TRAPPED DOES NOT MEAN CONSERVED
Ion–ion neutralisation and the electron extinction time in a pulsed CF4 afterglow

1. The clock and its premises

The power to a CF4 plasma above an SiO2 wafer is switched off at t = 0. Let n_p, n_e and n_n be the volume-averaged number densities of positive ions, electrons and negative ions, all ions singly charged. A subscript 0 marks the value at t = 0. The model rests on these premises for the time after switch-off:

(a) There is no ionisation, no detachment and no electron–ion recombination.
(b) Each positive ion is lost to the surfaces at a constant rate w.
(c) Each electron attaches at a constant rate v. Weak attachment means v < w here.
(d) The plasma stays quasi-neutral: n_p = n_e + n_n.
(e) Negative ions do not reach the surfaces while electrons remain.
(f) Positive and negative ions do not neutralise each other in the volume.

Premise (f) is the one under examination. It hides easily behind (e): a trapped ion cannot reach the wall, but it can still meet a positive ion and disappear.

With all six premises,

dn_p/dt = −w n_p
dn_n/dt = v n_e

Stop and predict: what equation does n_e obey?

Subtract the second line from the first and use (d):

dn_e/dt = −w n_p − v n_e        (1)

The first term is the electron loss to the surfaces. It contains n_p, not n_e, because electrons carry all the negative charge that must leave with the positive ions. This is why electrons can run out at a finite time: their wall loss does not fade as n_e goes to zero.

2. One ratio is enough

Measure time as τ = wt and define

a = n_n/n_p,   μ = v/w.

Quasi-neutrality gives n_e/n_p = 1 − a, so the electrons vanish when a = 1.

Stop and predict: will the equation for a contain the plasma density?

Differentiate the quotient:

da/dt = (dn_n/dt)/n_p − a (dn_p/dt)/n_p = v(1 − a) + wa.

In scaled time,

da/dτ = f(a),   f(a) = μ + (1 − μ)a.        (2)

The density has cancelled. Separating variables from the initial value a₀ = 1 − n_e0/n_p0 gives the time at which the ratio a is reached:

τ₀(a) = ln[f(a)/f₀]/(1 − μ),   f₀ = f(a₀).        (3)

At the end point f(1) = 1. Inserting f₀ = 1 + (n_e0/n_p0)(μ − 1) and returning to ordinary time,

t₀ = ln[1 + (n_e0/n_p0)(v − w)/w]/(v − w).        (4)

For v < w the logarithm and the denominator are both negative, so t₀ is positive. For v = w, equation (2) has f = 1 and gives t₀ = n_e0/(n_p0 w). The time is finite if v > 0 or if some negative ions are present at the start.

What follows extinction? Now n_e = 0 and n_p = n_n. If positive ions continue to flow to the surfaces, quasi-neutrality requires an equal loss of negative charge, and only negative ions are left to carry it. Premise (e) therefore ends at t₀, and negative ions can reach the wafer.

3. Where the assumption enters

Let positive and negative ions neutralise each other with a constant coefficient k. The number of events per volume and time is k n_p n_n, and each event removes one ion of each sign:

dn_p/dt = −w n_p − k n_p n_n
dn_n/dt = v n_e − k n_p n_n

Stop and predict: does neutralisation make the electrons vanish earlier, later, or at the same time?

Subtract the two lines. The neutralisation terms cancel, and equation (1) returns unchanged. It is tempting to answer "at the same time". But n_p in equation (1) is now smaller than before. Fewer positive ions reach the surfaces, so fewer electrons have to leave with them. The electrons last longer.

The effect can be proved from equation (1). Multiply it by exp(vt) and integrate up to the extinction time T:

w ∫₀ᵀ exp(vt) n_p(t) dt = n_e0.        (5)

The right side is fixed. A smaller n_p at each time t > 0 needs a longer interval to supply the same integral. So T > t₀ whenever k > 0 and negative ions are present during the afterglow.

The ratio a tells the same story. Define

P = n_p/n_p0,   κ = k n_p0/w.

Here κ compares the neutralisation rate k n_p0 with the wall-loss rate w. The quotient rule now gives

da/dτ = f(a) − κ P a(1 − a).        (6)

Neutralisation takes equal numbers from both ion populations. That is a larger fraction of the smaller population, the negative ions, so it pushes a down and away from 1. Equation (6) also shows what premise (f) bought: without it, the density P no longer cancels.

4. The first correction

Treat κ as small and keep terms of first order.

Stop and predict: equation (6) contains the unknown P. Which P is accurate enough for the first-order term?

The term already carries a factor κ, so P may be taken from the uncorrected problem, P = exp(−τ). As a function of a, by equation (3), this is

P₀(a) = exp[−τ₀(a)] = [f(a)/f₀]^(−q),   q = 1/(1 − μ).

Now turn equation (6) upside down and expand:

dτ/da = 1/f + κ P₀(a) a(1 − a)/f² + terms of order κ².

The first term integrates to the old extinction time. The second gives the correction:

δt = κJ/w = k n_p0 J/w²        (7)

J = ∫ P₀(a) a(1 − a)/f(a)² da, from a = a₀ to a = 1.        (8)

The integrand is positive between the limits, so the delay is positive, as equation (5) demands.

The integral can be done in closed form. Use f as the variable, with

a = (f − μ)/(1 − μ),   1 − a = (1 − f)/(1 − μ),   da = df/(1 − μ).

The product (f − μ)(1 − f) equals −f² + (1 + μ)f − μ, which leaves three powers of f to integrate. With E = exp(−w t₀) = f₀^q, the result for 0 < μ < 1 is

J = { (E − f₀)/μ + (1 + μ)(1 − E) + [μ/(2 − μ)](E − 1/f₀) }/(1 − μ)².        (9)

Stop and predict: if the initial plasma density is doubled at fixed n_e0/n_p0, w, v and k, what happens to t₀ and to δt?

The time t₀ does not change, because equation (4) contains a density ratio alone. The correction δt doubles, because J depends on a₀ and μ alone and κ is proportional to n_p0.

5. A limit that can be solved without expansion

Let attachment stop completely, v = 0, with some negative ions left from the powered phase. Then

dn_e/dt = −w n_p,   dn_n/dt = −k n_p n_n.

Stop and predict: what happens when the second equation is divided by the first?

Time and n_p both drop out, leaving d(ln n_n)/dn_e = k/w. With y = n_e/n_p0 and r = n_e0/n_p0,

n_n/n_p0 = a₀ exp[κ(y − r)].

Because dy/dτ = −P and P = y + n_n/n_p0, the extinction time is a single integral, valid to all orders in κ:

wT = ∫₀ʳ dy/{ y + a₀ exp[κ(y − r)] }.        (10)

At κ = 0 it gives ln(1/a₀), which is equation (4) for v = 0. Its first derivative with respect to κ at κ = 0 is

J(v = 0) = 1 − a₀ + a₀ ln a₀.        (11)

Equation (8) gives the same result: for μ = 0, f = a and P₀ = a₀/a, so the integrand becomes a₀(1 − a)/a². The two routes agree in sign and in factor.

6. How large is it in the CF4 afterglow?

Take a model of a weakly attaching CF4 afterglow over SiO2. All five inputs are assumed:

positive-ion wall-loss rate w = 10⁴ s⁻¹
attachment rate v = 10³ s⁻¹
initial positive-ion density n_p0 = 3 × 10¹⁰ cm⁻³
neutralisation coefficient k = 10⁻⁷ cm³ s⁻¹
initial electron fraction n_e0/n_p0 = 0.6

The scaled parameters are μ = 0.100, a₀ = 0.400 and κ = 0.300.

Stop and predict: κ compares two rates. Will the fractional delay be as large as κ?

Equation (4) gives the uncorrected time

t₀ = 86.3 µs.

Equation (9) gives J = 0.202, and equation (7) gives

δt = 6.05 µs,

which is 7.01 percent of t₀. The fractional delay is smaller than κ. Two factors in equation (8) reduce it: P₀ falls as positive ions leave, and 1 − a goes to zero as extinction approaches.

The complete dependence on κ in equation (10) offers a comparison at v = 0 with the other inputs kept. The delay in scaled time is 0.0731 from the full integral and 0.0700 from the first-order formula.

7. Bounds on the full delay

A first-order number does not state its own error. Equation (6) can supply limits for v > 0 as well.

Stop and predict: if P is replaced by something larger, does the calculated extinction time become too long or too short?

Too long, because the term that holds a back has been exaggerated. A suitable larger quantity is already available. The true P is at most exp(−τ), and the true time at which a given a is reached is no earlier than τ₀(a). Hence P ≤ P₀(a) at equal a. With

g(a) = κ P₀(a) a(1 − a),

the full delay satisfies

w(T − t₀) ≤ D = ∫ g/[f(f − g)] da, from a₀ to 1.        (12)

The denominator must stay positive. Since f = a + μ(1 − a) ≥ a and g ≤ κa, this is guaranteed for κ < 1, which the model satisfies.

For a lower limit, ask how far the true P can fall below P₀ at equal a. It falls for two reasons: the clock runs late, by at most D in scaled time, and neutralisation removes positive ions. The second effect contributes at most

S = κ ∫ a P₀/(f − g) da, from a₀ to 1

to the exponent. So P ≥ P₀ exp(−D − S), and

w(T − t₀) ≥ κJ exp(−D − S).        (13)

For the model afterglow, the full delay therefore lies between 5.04 µs and 6.73 µs. The first-order value of 6.05 µs lies inside this interval.

The initial positive-ion density n_p0 is varied in the plot of the first-order delay and its two limits, with w = 10⁴ s⁻¹, v = 10³ s⁻¹, k = 10⁻⁷ cm³ s⁻¹ and n_e0/n_p0 = 0.6 held fixed. The first-order delay rises in proportion to n_p0 and stays between the limits. These nearly coincide at low density and move apart as the density grows.

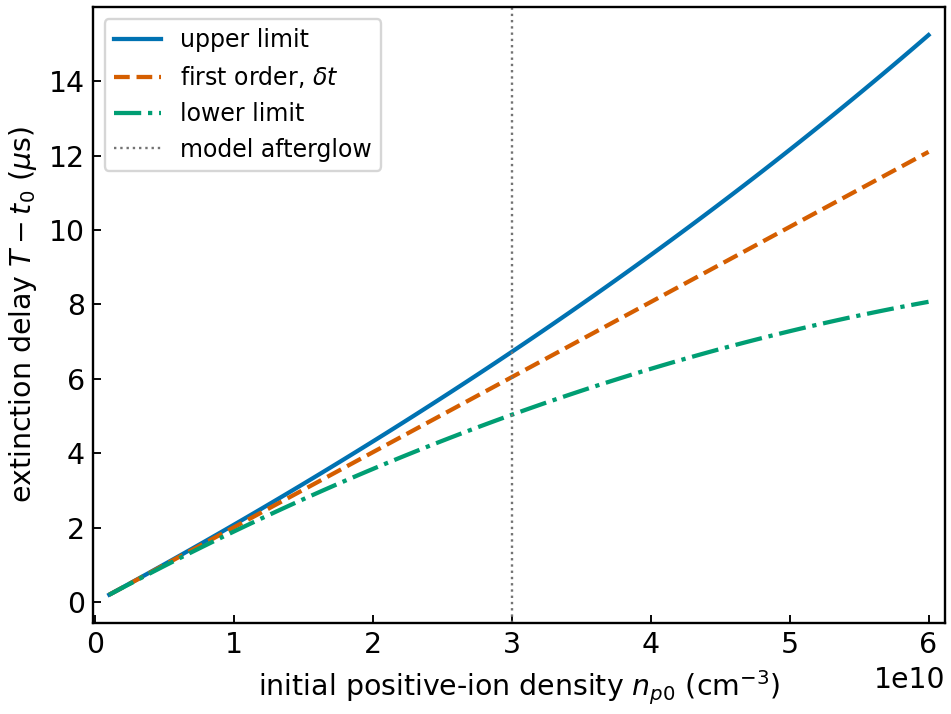

8. What the delay means for the bias pulse

Suppose the wafer bias is timed to start at the uncorrected t₀.

Stop and predict: what fraction of the negative charge is still carried by electrons at that moment?

Near extinction a = 1, where equation (2) gives da/dτ = 1. A clock that is late by κJ therefore leaves, to first order,

n_e/n_p = κJ at t = t₀.

This is 6.05 percent in the model. The plasma is not yet free of electrons, and premise (e) still holds the negative ions back. To first order, the start must be moved to t₀ + δt.

The density at the true extinction time is also lower. Positive ions have had longer to reach the surfaces, and some have been neutralised in the volume. To first order the fractional drop, relative to the uncorrected density n_p0 E at t₀, is

κ(J + B),   B = ∫ a exp(−τ) dτ, from 0 to w t₀.

Stop and predict: can B be found without a new integration?

Yes. In the uncorrected problem a exp(−τ) = n_n/n_p0 = exp(−τ) − n_e/n_p0. Integrating equation (1) from start to extinction gives the time integral of n_e/n_p0 as (E − a₀)/μ. Therefore

B = 1 − E − (E − a₀)/μ.        (14)

The model gives a drop of 16.8 percent. This exceeds the fractional delay of 7.01 percent: in this model, neutralisation reduces the supply of negative ions by a larger fraction than it delays their release.

9. A last question: can neutralisation prevent extinction?

Neutralisation pushes a away from 1. Could a large κ hold it there for good? Decide before reading on, taking a₀ > 0.

Use f ≥ a, 1 − a ≤ 1 and P ≤ exp(−τ) in equation (6). As long as electrons remain,

d(ln a)/dτ ≥ 1 − κ exp(−τ).

Integration gives

ln a ≥ ln a₀ + τ − κ[1 − exp(−τ)] ≥ ln a₀ + τ − κ.

The right side reaches zero at τ = κ + ln(1/a₀), so the extinction time satisfies

T ≤ [κ + ln(1/a₀)]/w.        (15)

This holds for any finite κ. Dropping premise (f) delays extinction and thins the ion–ion plasma that follows, but under premises (a) to (e) the extinction time stays finite.